\section*{The saddle that a blanket backside film leaves behind}

A wafer carries deep parallel filled trenches on its front. They pull with a force per unit length $F_x$ across the trenches and $F_y$ along them. A blanket film on the back pulls with the same force per unit length $F_b$ in every in-plane direction. Two shapes, a bowl and a saddle, suffice to find out what $F_b$ can flatten.

\subsection*{1. Premises and signs}

The axis $x$ runs across the trenches, $y$ along them, and $z$ points out of the front. The mid-plane is $z=0$ and the wafer thickness is $h$. Tensile forces are positive. The deflection $w$ is positive towards the front, and
\begin{equation}
k_x=\frac{\partial^2 w}{\partial x^2},\qquad k_y=\frac{\partial^2 w}{\partial y^2}.
\end{equation}
A positive curvature therefore raises the rim towards the front.

The premises are these:
\begin{itemize}
\item The wafer is a linear elastic plate with small slopes and with deflections small compared with $h$, free of gravity and supports. It has the same Young's modulus $E$ and Poisson ratio $\nu$ along $x$ and $y$, and mirror planes normal to both axes.
\item The front forces act at $z=h/2$ and the back force at $z=-h/2$. They are uniform up to the rim and do not change as the wafer bends. This is the linear thin-film limit.
\item The trenches enter through their forces; the plate keeps the stiffness of the unpatterned wafer.
\end{itemize}

\subsection*{2. Two modes}

Take the trial shape
\begin{equation}
w=\frac{m}{2}\,(x^2+y^2)+\frac{d}{2}\,(x^2-y^2),\qquad k_x=m+d,\quad k_y=m-d .
\label{modes}
\end{equation}
The amplitude $m$ is the mean curvature (bowl), and $d$ is half the curvature difference (saddle).

\paragraph{Predict.} The back film pulls equally along $x$ and $y$. Which of the two amplitudes can it drive?

\medskip
To answer, write the energy per area. The strains at height $z$ are $\varepsilon_x=\varepsilon_{x0}-zk_x$ and $\varepsilon_y=\varepsilon_{y0}-zk_y$. With $a=(\varepsilon_x+\varepsilon_y)/2$ and $b=(\varepsilon_x-\varepsilon_y)/2$, the plane-stress energy density is
\begin{equation}
\frac{E}{2(1-\nu^2)}\left(\varepsilon_x^2+\varepsilon_y^2+2\nu\varepsilon_x\varepsilon_y\right)=B a^2+S b^2,
\qquad B=\frac{E}{1-\nu},\quad S=\frac{E}{1+\nu}.
\label{moduli}
\end{equation}
Integration over $-h/2<z<h/2$ removes the products of mid-plane strain and curvature, because they are odd in $z$. The bending part is $h^3(Bm^2+Sd^2)/12$.

A film under tension $F$ gains the energy $F\varepsilon$ per area when its surface is strained by $\varepsilon$. The curvature contributes $-hk/2$ to the strain at the front and $+hk/2$ at the back. The part of the energy that depends on curvature is therefore
\begin{equation}
u=\frac{h^3}{12}\left(Bm^2+Sd^2\right)-\frac h2\left[(F_x+F_y-2F_b)\,m+(F_x-F_y)\,d\right].
\label{energy}
\end{equation}

\paragraph{Check your prediction.} The force $F_b$ multiplies $m$ and is absent from the terms in $d$. The back film drives the bowl and has no grip on the saddle.

\subsection*{3. Closed solution}

Setting $\partial u/\partial m=0$ and $\partial u/\partial d=0$ gives two separate equations, with the solutions
\begin{equation}
m=\frac{3(1-\nu)(F_x+F_y-2F_b)}{E h^2},\qquad
d=\frac{3(1+\nu)(F_x-F_y)}{E h^2}.
\label{solution}
\end{equation}
The mean curvature vanishes at
\begin{equation}
F_b=\frac{F_x+F_y}{2},
\label{balance}
\end{equation}
and what remains is
\begin{equation}
k_x=-k_y=\frac{3(1+\nu)(F_x-F_y)}{E h^2}.
\label{saddle}
\end{equation}
When $F_x\neq F_y$, no value of $F_b$ makes both curvatures zero.

\subsection*{4. Numbers for a silicon wafer}

Take a (001) silicon wafer of diameter 200 mm and assumed thickness 725 $\mu$m, with $x$ along $[110]$ and $y$ along $[\bar110]$. The assumed trench forces are $F_x=$ 300 N/m and $F_y=$ 100 N/m. The compiled elastic constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa.

The moduli $B$ and $S$ follow from the cubic energy density. Strains $a+b$ along $[110]$ and $a-b$ along $[\bar110]$ are, in the cube axes, two normal strains $a$ and an engineering shear $2b$. With the normal strain $\varepsilon_z$ the energy density is
\begin{equation}
(C_{11}+C_{12})a^2+2C_{12}a\varepsilon_z+\tfrac12C_{11}\varepsilon_z^2+2C_{44}b^2 .
\end{equation}
Zero stress along $z$ requires $\varepsilon_z=-2C_{12}a/C_{11}$. Comparison with (\ref{moduli}) gives
\begin{equation}
B=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad S=2C_{44},\qquad
E=\frac{2BS}{B+S},\qquad \nu=\frac{B-S}{B+S}.
\label{silicon}
\end{equation}
Hence $B=$ 180 GPa, $S=$ 159 GPa, $E=$ 169 GPa and $\nu=$ 0.0625.

Without a back film, $m=$ 12.7 km$^{-1}$ and $d=$ 7.18 km$^{-1}$. The balancing force (\ref{balance}) is 200 N/m. It removes $m$ and leaves $k_x=$ 7.18 km$^{-1}$ and $k_y=-k_x$. The rim rises towards the front at the ends of the $x$ axis and drops at the ends of the $y$ axis.

\subsection*{5. What happens to the height range?}

\paragraph{Predict.} Let the back film have half the balancing force, so that half of the bowl remains. Is the distance between the highest and lowest points of the wafer larger than at full balance?

\medskip
In polar coordinates the shape (\ref{modes}) reads
\begin{equation}
w=\frac{r^2}{2}\left(m+d\cos2\theta\right).
\end{equation}
The bracket runs from $m-|d|$ to $m+|d|$, and $w=0$ at the centre. On a disc of radius $R$ the height range $P$ is
\begin{equation}
P=\left\{\begin{array}{ll}
|d|\,R^2, & |m|\le|d|,\\[3pt]
\frac12\left(|m|+|d|\right)R^2, & |m|>|d|.
\end{array}\right.
\label{range}
\end{equation}
As long as the bowl is weaker than the saddle, removing more of the bowl shifts the highest and lowest points together and leaves their distance unchanged. The lowest range that a blanket back film can reach is $|d|R^2$.

The root-mean-square height $\sigma$ about the disc average does respond to the remaining bowl. Averaging $w^2$ over the disc and subtracting the square of the average of $w$ gives
\begin{equation}
\sigma^2=R^4\left(\frac{m^2}{48}+\frac{d^2}{24}\right).
\label{rms}
\end{equation}
It is smallest at $m=0$, which is the balance (\ref{balance}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$F_b$ (N/m) & $m$ (km$^{-1}$) & $d$ (km$^{-1}$) & $P$ ($\mu$m) & $\sigma$ ($\mu$m)\\
\hline
0 & 12.7 & 7.18 & 99.2 & 23.4\\
100 & 6.33 & 7.18 & 71.8 & 17.3\\
200 & 0 & 7.18 & 71.8 & 14.7\\
\hline
\end{tabular}
\end{center}

\paragraph{Check your prediction.} The last two rows have the same $P$. Setting $|m|=|d|$ in (\ref{solution}) gives the edges of this plateau,
\begin{equation}
F_b=\frac{F_x+F_y}{2}\pm\frac{1+\nu}{1-\nu}\,\frac{|F_x-F_y|}{2},
\end{equation}
which here are 86.7 N/m and 313 N/m. A reading of $P$ cannot locate the balance inside this interval; a reading of $m$ or $\sigma$ can.

The height range $P$ and the root-mean-square height $\sigma$ are plotted against the back force $F_b$ for the silicon wafer of diameter 200 mm and thickness 725 $\mu$m, with $F_x=$ 300 N/m and $F_y=$ 100 N/m held fixed. Between the plateau edges $P$ stays at 71.8 $\mu$m, while $\sigma$ has its single minimum at the balance.

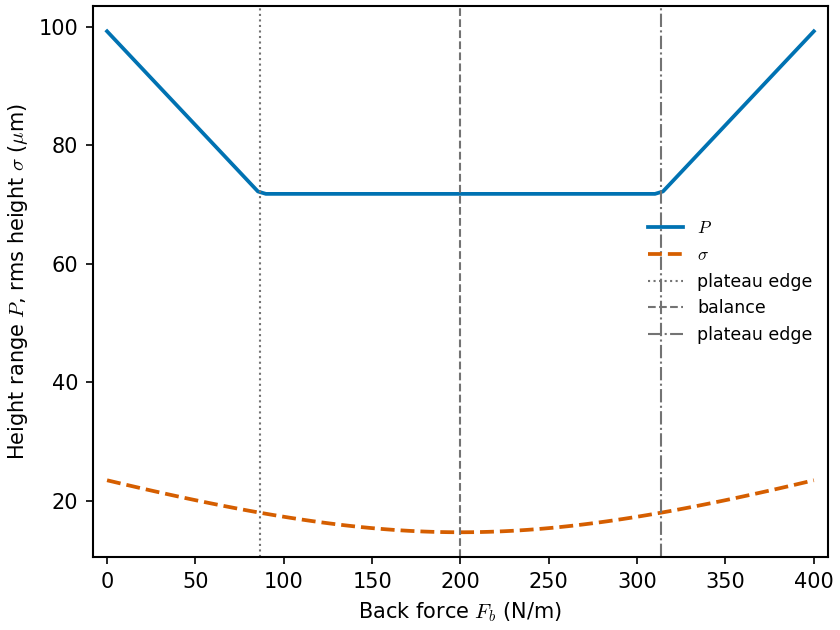

\subsection*{6. Comparison with the full plate}

\paragraph{Predict.} The trial shape has two amplitudes, while a plate can take any smooth shape. Would further modes lower the energy and change (\ref{saddle})?

\medskip
For an arbitrary deflection let $m$ and $d$ denote the local values
\begin{equation}
m(x,y)=\frac{k_x+k_y}{2},\qquad d(x,y)=\frac{k_x-k_y}{2},
\end{equation}
and let $t=\partial^2w/\partial x\,\partial y$ be the twist. The mirror planes forbid products of $t$ with $m$ or $d$, and the film forces along $x$ and $y$ do no work on $t$. Let $m_*$ and $d_*$ be the constants on the right of (\ref{solution}). Completing the squares in (\ref{energy}) gives the local energy per area
\begin{equation}
u=\frac{h^3}{12}\left[B(m-m_*)^2+S(d-d_*)^2+2G\,t^2\right]-\frac{h^3}{12}\left(Bm_*^2+Sd_*^2\right),
\label{square}
\end{equation}
where $G>0$ is the in-plane shear modulus for the axes $x$ and $y$. Each square has a positive factor, so $u$ is lowest at every point when $m=m_*$, $d=d_*$ and $t=0$. The shape (\ref{modes}) with these constants meets all three conditions everywhere.

\paragraph{Check your prediction.} No further mode lowers the energy. For deflections small compared with $h$, the two-mode solution is the full plate solution, up to a rigid shift and tilt. For the silicon wafer, $E$ and $\nu$ from (\ref{silicon}) inserted in (\ref{saddle}) give 7.18 km$^{-1}$, the saddle in the table.

\subsection*{7. Try it yourself}

\paragraph{Problem 1.} Turn the trench pattern so that $x$ and $y$ lie along the cube axes $[100]$ and $[010]$, with the same forces. By what factor does the saddle change?

\paragraph{Solution.} The strains $a+b$ and $a-b$ are now normal strains in the cube axes. The term in $b^2$ becomes $(C_{11}-C_{12})b^2$, so $S=C_{11}-C_{12}$, while $B$ is unchanged. Because $d=3(F_x-F_y)/(Sh^2)$, the saddle is multiplied by $2C_{44}/(C_{11}-C_{12})=$ 1.56. The balancing force stays the same.

\paragraph{Problem 2.} Let the trench forces be spread evenly over an assumed trench depth $\ell=$ 20 $\mu$m instead of acting at the surface. Keep the plate stiffness unchanged. Find the new balancing force and the new saddle.

\paragraph{Solution.} The mean height of the front force is $(h-\ell)/2$ instead of $h/2$. Its moment, and with it the saddle, is multiplied by $1-\ell/h=$ 0.972. The back film keeps its lever arm $h/2$, so balance requires
\begin{equation}
F_b=\frac{F_x+F_y}{2}\left(1-\frac{\ell}{h}\right),
\end{equation}
which is 194 N/m. The remaining saddle is 6.98 km$^{-1}$.

\paragraph{Problem 3.} Replace the blanket film by a patterned one with back forces $G_x$ and $G_y$. Which choice flattens the wafer in the thin-film limit?

\paragraph{Solution.} The energy now contains $F_x+F_y-G_x-G_y$ as the factor of $m$ and $F_x-F_y-G_x+G_y$ as the factor of $d$. Both vanish for $G_x=F_x$ and $G_y=F_y$. Removing the saddle requires a back film with the force difference $G_x-G_y=F_x-F_y$, which a blanket isotropic film, with $G_x=G_y$, cannot supply when $F_x\neq F_y$.